On a reconstructed (001) surface, neighbouring atoms pair into dimers, each atom keeping one dangling bond. Buckling raises one atom by $z$ and lowers the other by $z$, while a π coupling $t_\pi$ mixes the two dangling bonds. This two-level model treats one isolated dimer and leaves out repulsion between electrons.

Panel (a) follows the level that holds both electrons; the empty level is its mirror image above zero. Twice the steepness of (a) gives the electrons' pull in (b), set against the elastic restoring force. Panel (c) shows which balance points are energy minima.

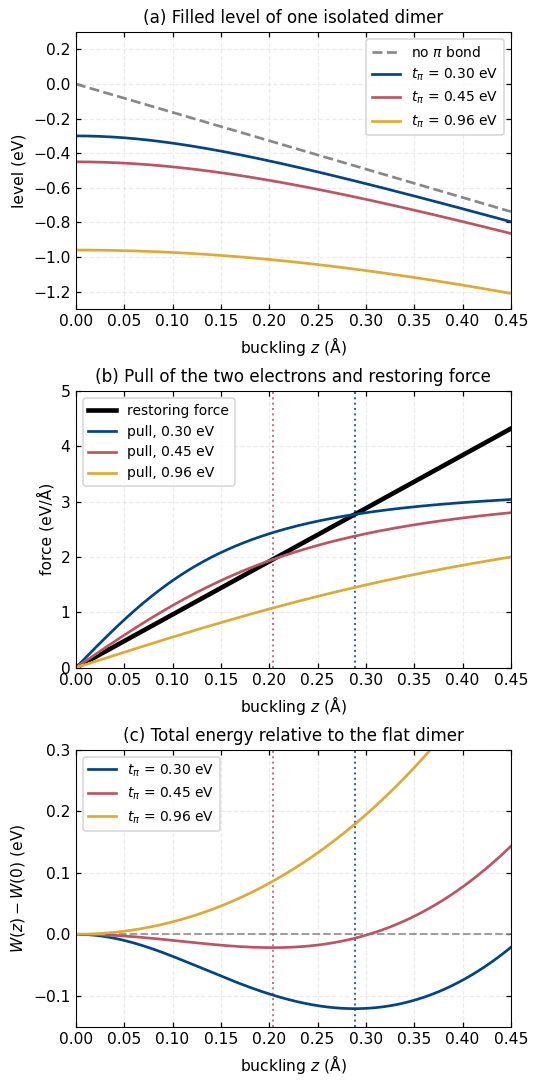

**Let each dimer relax to its lowest energy. When $t_\pi$ rises from 0.30 to 0.45 eV, what happens to the splitting between its filled and empty levels?**

A. It grows by 0.30 eV.
B. It grows by about 0.2 eV.
C. It stays the same.
D. It shrinks by about 0.2 eV.

**Answer: C.** Carry each dotted line up to the curve of its own colour in (a): both meet at the same depth. With $E$ the filled level, the pull is $2g^2z/|E|$ and the restoring force $2Kz$, where $g = 1.64$ eV/Å is the level shift with height and $K = 4.8$ eV/Å² the stiffness. At balance $z$ cancels, leaving $|E| = g^2/K \approx 0.56$ eV, whatever $t_\pi$ is. A stronger π bond is paid for exactly by less buckling.

- **A** compares flat dimers, at the left edge of (a). In (c), both curves fall from there.
- **B** keeps the blue dimer's buckling for both. In (b), the red pull at that $z$ lies below the black line, so the dimer flattens further.
- **D** counts only the lost buckling, sliding back along the blue curve in (a). The step down to the red curve restores what was lost.

The yellow dimer shows where the rule ends: its level starts deeper than 0.56 eV even when flat, so its pull never reaches the black line. It stays flat, with a splitting of $2t_\pi$.

A run of the calculation behind this needed 0.07 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
